# Dipole approximation to the magnetic form factor

For an ion with one open shell of radial function $R(r)$ and a ground multiplet of Landé factor $g$, the dipole approximation reads

$$f(Q)=\langle j_0\rangle+C_2\langle j_2\rangle,\qquad C_2=\frac{2-g}{g}=\frac{\mu_L}{\mu},\qquad \langle j_n\rangle=\int_0^\infty R^2(r)\,j_n(Qr)\,r^2\,dr .$$

Here $j_n$ is a spherical Bessel function, $\mu_L$ the orbital part of the moment and $\mu$ the whole moment. The derivation also identifies the terms that are dropped, and these are evaluated for Ho³⁺.

## 1. Premises and conventions

- A neutron with wavevector transfer $\mathbf Q$ scatters in first Born approximation from the magnetic field of the electrons. Fourier transforms are $A(\mathbf Q)=\int A(\mathbf r)\,e^{i\mathbf Q\cdot\mathbf r}d^3r$, so $\nabla$ becomes $-i\mathbf Q$.
- The electron charge is $-e$ with $e>0$, its spin factor is taken as 2, and $\mu_B=e\hbar/2m_e$. Angular momenta are in units of $\hbar$. The current is the non-relativistic one.
- The magnetic electrons fill orbitals $\psi_m=R(r)Y_{lm}$ of one shell. $R$ is real, normalised by $\int R^2r^2dr=1$, and decays exponentially.
- The states belong to one multiplet with quantum numbers $L$, $S$, $J$.
- For holmium metal the model counts the 4f shell of each Ho³⁺ ion and leaves out the polarisation of the conduction electrons.

## 2. What the neutron sees

Let $\mathbf K$ be the orbital current density and $\mathbf M_S$ the spin magnetisation. The static field obeys $\nabla\cdot\mathbf B=0$ and $\nabla\times\mathbf B=\mu_0(\mathbf K+\nabla\times\mathbf M_S)$. In Fourier space the second equation is $-i\mathbf Q\times\mathbf B=\mu_0(\mathbf K-i\mathbf Q\times\mathbf M_S)$. Taking the cross product with $\mathbf Q$ and using $\mathbf Q\cdot\mathbf B=0$ gives

$$\frac{\mathbf B(\mathbf Q)}{\mu_0}\equiv\mathbf M_\perp(\mathbf Q)=\frac{i}{Q^2}\,\mathbf K(\mathbf Q)\times\mathbf Q+\left[\mathbf M_S-\hat{\mathbf Q}(\hat{\mathbf Q}\cdot\mathbf M_S)\right].$$

The bracket is the part of $\mathbf M_S(\mathbf Q)$ perpendicular to $\mathbf Q$. The orbital term is perpendicular to $\mathbf Q$ as well. If a vector $\mathbf A$ exists with $\mathbf K(\mathbf Q)=i\mathbf A\times\mathbf Q$, the orbital term equals $\mathbf A_\perp$, because $-(\mathbf A\times\mathbf Q)\times\mathbf Q=Q^2\mathbf A-\mathbf Q(\mathbf Q\cdot\mathbf A)$.

Both parts are expanded with

$$e^{i\mathbf Q\cdot\mathbf r}=\sum_{n=0}^\infty i^n(2n+1)\,j_n(Qr)\,P_n(\hat{\mathbf Q}\cdot\hat{\mathbf r}).$$

## 3. Spin part

The spin magnetisation is $\mathbf M_S(\mathbf Q)=-2\mu_B\sum_i\mathbf s_i\,e^{i\mathbf Q\cdot\mathbf r_i}$. Products of two orbitals of the same shell are even under $\mathbf r\to-\mathbf r$, so terms with odd $n$ vanish.

**Approximation 1.** Keep $n=0$. This replaces the spin density by its average over directions. All electrons share the same $R$, so

$$\mathbf M_S(\mathbf Q)\simeq-2\mu_B\,\mathbf S\,\langle j_0\rangle .$$

The first dropped term has $n=2$ and carries $j_2(Qr)$.

## 4. Orbital part

The current is a sum of one-electron operators. Its matrix elements within the shell are therefore combinations of

$$\mathbf K_{mm'}=-\frac{e\hbar}{2im_e}\left(\psi_m^*\nabla\psi_{m'}-\psi_{m'}\nabla\psi_m^*\right).$$

Two properties hold for every pair $m,m'$.

1. **No radial current.** The radial component contains $RR'-RR'=0$ times $Y_{lm}^*Y_{lm'}$.
2. **No divergence.** The Laplacian acts as $\nabla^2(RY_{lm})=h(r)Y_{lm}$, with the same $h$ for all $m$. Hence $\psi_m^*\nabla^2\psi_{m'}-\psi_{m'}\nabla^2\psi_m^*=0$.

The current is odd under $\mathbf r\to-\mathbf r$, so terms with even $n$ vanish.

**Approximation 2.** Keep $n=1$:

$$\mathbf K(\mathbf Q)\simeq3i\int\frac{j_1(Qr)}{r}\,(\hat{\mathbf Q}\cdot\mathbf r)\,\mathbf K\,d^3r .$$

Split the integrand into a symmetric and an antisymmetric part:

$$(\hat{\mathbf Q}\cdot\mathbf r)\mathbf K=\tfrac12\left[(\hat{\mathbf Q}\cdot\mathbf r)\mathbf K+\mathbf r(\hat{\mathbf Q}\cdot\mathbf K)\right]+\tfrac12(\mathbf r\times\mathbf K)\times\hat{\mathbf Q}.$$

The symmetric part integrates to zero. To see this, put $W(r)=j_1(Qr)/r$ and integrate the divergence of $r_ar_bW\mathbf K$ over all space. The surface term vanishes because $R$ decays, so

$$0=\int\left[W(r_aK_b+r_bK_a)+r_ar_b\,W'(r)\,\hat{\mathbf r}\cdot\mathbf K+r_ar_bW\,\nabla\cdot\mathbf K\right]d^3r .$$

The last two terms are zero by properties 1 and 2, which leaves $\int W(r_aK_b+r_bK_a)\,d^3r=0$.

The antisymmetric part has the form $\mathbf K(\mathbf Q)=i\mathbf A\times\mathbf Q$ with

$$\mathbf A=\frac12\int\frac{3j_1(Qr)}{Qr}\,\mathbf r\times\mathbf K\,d^3r .$$

With $\boldsymbol\ell=-i\,\mathbf r\times\nabla$ the integrand follows from

$$\mathbf r\times\mathbf K_{mm'}=-\mu_B\left[\psi_m^*\boldsymbol\ell\psi_{m'}+\psi_{m'}(\boldsymbol\ell\psi_m)^*\right].$$

Since $\boldsymbol\ell$ is Hermitian and commutes with functions of $r$, both terms contribute equally to the integral. The factor 2 cancels the $\tfrac12$. The recurrence $3j_1(x)/x=j_0(x)+j_2(x)$ then gives, after summing over electrons,

$$\mathbf A=-\mu_B\,\mathbf L\left(\langle j_0\rangle+\langle j_2\rangle\right).$$

The first dropped term has $n=3$. It carries $j_3(Qr)$ in the current, hence $j_3(Qr)/Q$ in $\mathbf M_\perp$.

## 5. Projection on the multiplet

Adding the two parts,

$$\mathbf M_\perp(\mathbf Q)\simeq-\mu_B\left[2\mathbf S\langle j_0\rangle+\mathbf L(\langle j_0\rangle+\langle j_2\rangle)\right]_\perp .$$

By the Wigner–Eckart theorem, vector operators within one $J$ multiplet are proportional to $\mathbf J$. Write $\mathbf L=a\mathbf J$ and $\mathbf S=b\mathbf J$. From $\mathbf L+\mathbf S=\mathbf J$ follows $a+b=1$, and the definition $\mathbf L+2\mathbf S=g\mathbf J$ gives $a+2b=g$. Hence

$$\mathbf S=(g-1)\mathbf J,\qquad\mathbf L=(2-g)\mathbf J .$$

Inserting these,

$$\mathbf M_\perp\simeq-\mu_B\mathbf J_\perp\left[2(g-1)\langle j_0\rangle+(2-g)(\langle j_0\rangle+\langle j_2\rangle)\right]=-g\mu_B\mathbf J_\perp\left[\langle j_0\rangle+\frac{2-g}{g}\langle j_2\rangle\right].$$

The prefactor is the perpendicular part of the total moment $-g\mu_B\mathbf J$, so the last bracket is $f(Q)$. The orbital moment is $-(2-g)\mu_B\mathbf J$, and its ratio to the total moment is $C_2$. At $Q=0$ one has $\langle j_0\rangle=1$ and $\langle j_2\rangle=0$, so $f(0)=1$.

## 6. Small $Q$

For small $x$, $j_0(x)=1-x^2/6+\dots$ and $j_2(x)=x^2/15+\dots$. Averaging over $R^2r^2$ gives

$$\langle j_0\rangle\simeq1-\frac{Q^2\langle r^2\rangle}{6},\qquad\langle j_2\rangle\simeq\frac{Q^2\langle r^2\rangle}{15},\qquad f(Q)\simeq1-\left(\frac16-\frac{C_2}{15}\right)Q^2\langle r^2\rangle .$$

A positive $C_2$ makes the initial fall of $f$ slower than that of $\langle j_0\rangle$.

The dropped terms also start at order $Q^2$: the spin term through $j_2(Qr)\propto Q^2$, the orbital term through $j_3(Qr)/Q\propto Q^2$. The value $f(0)=1$ is therefore unaffected by them, while the coefficient of $Q^2$ above is that of the dipole approximation. The next section finds the difference for one state of Ho³⁺.

## 7. Ho³⁺ and its dropped terms

Ho³⁺ has ten 4f electrons. By Hund's rules seven have spin up and fill all $m$, and three have spin down with $m=3,2,1$. This gives $S=2$, $L=6$ and, for a shell more than half full, $J=L+S=8$. Squaring $\mathbf L=\mathbf J-\mathbf S$ gives $\mathbf J\cdot\mathbf S$, and with $g-1=\mathbf J\cdot\mathbf S/\mathbf J^2$

$$g=1+\frac{J(J+1)+S(S+1)-L(L+1)}{2J(J+1)}=\frac54 .$$

So $C_2$ = 0.600.

Take the aligned state $M_J=J$, which is the single determinant just described, and let $\mathbf Q$ point along $x$, perpendicular to the moment. For this state $\mathbf M_\perp$ can be found without the two approximations. Let $\rho=r\sin\theta$, let $\langle\cdot\rangle_m$ be the average over $|\psi_m|^2$, and let $J_0,J_1$ with a lower index denote cylindrical Bessel functions.

- **Spin.** The three spin-down densities cancel their spin-up partners, which leaves $m=0,-1,-2,-3$. Averaging $e^{iQ\rho\cos\varphi}$ over $\varphi$ gives $J_0(Q\rho)$. The densities do not depend on the sign of $m$.
- **Orbit.** The spin-up currents cancel in pairs $\pm m$. An electron in $\psi_m$ carries the azimuthal current $-2\mu_Bm|\psi_m|^2/\rho$. The first term of $\mathbf M_\perp$ in section 2 then has the $z$ component $-(i/Q)K_y(\mathbf Q)=-\mu_Bm\,\langle2J_1(Q\rho)/(Q\rho)\rangle_m$.

In units of the total moment $10\mu_B$, the form factor of the aligned ion is

$$f_{\rm al}(Q)=\frac1{10}\left[\sum_{m=0}^3\langle J_0(Q\rho)\rangle_m+\sum_{m=1}^3m\left\langle\frac{2J_1(Q\rho)}{Q\rho}\right\rangle_m\right].$$

With $J_0(z)\simeq1-z^2/4$ and $2J_1(z)/z\simeq1-z^2/8$,

$$f_{\rm al}\simeq1-c_{\rm al}Q^2\langle r^2\rangle,\qquad c_{\rm al}=\frac1{10}\left[\frac14\sum_{m=0}^3\sigma_m+\frac18\sum_{m=1}^3m\,\sigma_m\right],$$

where $\sigma_m$ is the average of $\sin^2\theta$ over $|Y_{lm}|^2$:

$$\sigma_m=\frac{2(l^2+l-1+m^2)}{(2l-1)(2l+3)},\qquad l=3 .$$

The result is $c_{\rm al}$ = 0.1211, against 0.1267 for $1/6-C_2/15$. For this state and direction the dipole approximation overestimates the coefficient of $Q^2$ by 4.6 %, whatever the radial function.

## 8. Numerical illustration: Ho³⁺ in holmium metal

The 4f shell is modelled by $R(r)\propto r^3e^{-\zeta r}$ with an assumed decay constant $\zeta$ = 10 Å⁻¹. The numbers below therefore belong to this model ion. The wavevector transfer is $Q$ = 1.5 Å⁻¹.

**Shell radius.** The radial density is proportional to $r^8e^{-2\zeta r}$, so

$$\langle r^2\rangle=\frac{10!}{8!\,(2\zeta)^2}.$$

This is 0.225 Å², and $Q\sqrt{\langle r^2\rangle}$ = 0.712, which is below 1.

**Radial integrals.** Put $t=Q/2\zeta$ and $\alpha=\arctan t$. The real and imaginary parts of $\int_0^\infty u^ne^{-(1-it)u}du=n!/(1-it)^{n+1}$, together with $j_0(x)=\sin x/x$ and $j_0(x)+j_2(x)=3(\sin x/x^3-\cos x/x^2)$, give

$$\langle j_0\rangle=\frac{\sin8\alpha}{8t(1+t^2)^4},$$

$$\langle j_0\rangle+\langle j_2\rangle=\frac{3}{8!}\left[\frac{5!\,\sin6\alpha}{t^3(1+t^2)^3}-\frac{6!\,\cos7\alpha}{t^2(1+t^2)^{7/2}}\right].$$

**Values.**

| Quantity | Value |
|---|---|
| $\langle j_0\rangle$ | 0.9187 |
| $\langle j_2\rangle$ | 0.0320 |
| $f=\langle j_0\rangle+C_2\langle j_2\rangle$ | 0.9379 |
| $f$ from the small-$Q$ formula | 0.9359 |
| $f_{\rm al}$, aligned ion, $\mathbf Q$ perpendicular to the moment | 0.9406 |

The orbital moment raises the form factor from 0.9187 to 0.9379. The small-$Q$ formula and the aligned-ion value both lie within one hundredth of the dipole result. With the moment $gJ\mu_B$ = 10.0 $\mu_B$ of the aligned ion, the dipole approximation gives a magnetic amplitude at this $Q$ equal to that of a point moment of 9.38 $\mu_B$.

The dipole form factor $f$ stays above $\langle j_0\rangle$ over the whole plotted range, while the small-$Q$ formula follows $f$ at first and then drops below it. The curves show the model ion as a function of $Q$, with $\zeta$ = 10 Å⁻¹ and $C_2$ = 0.600 held fixed.

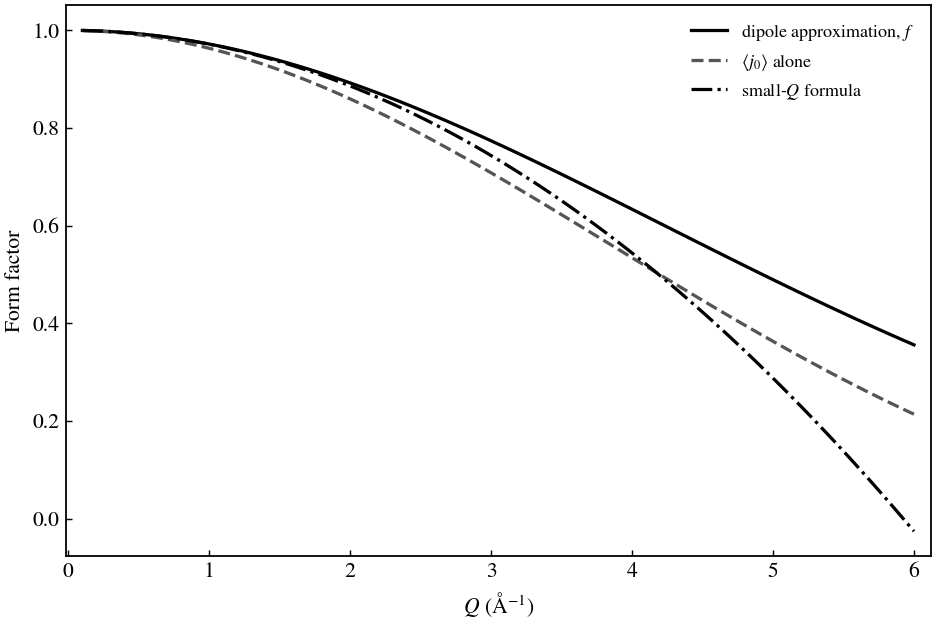

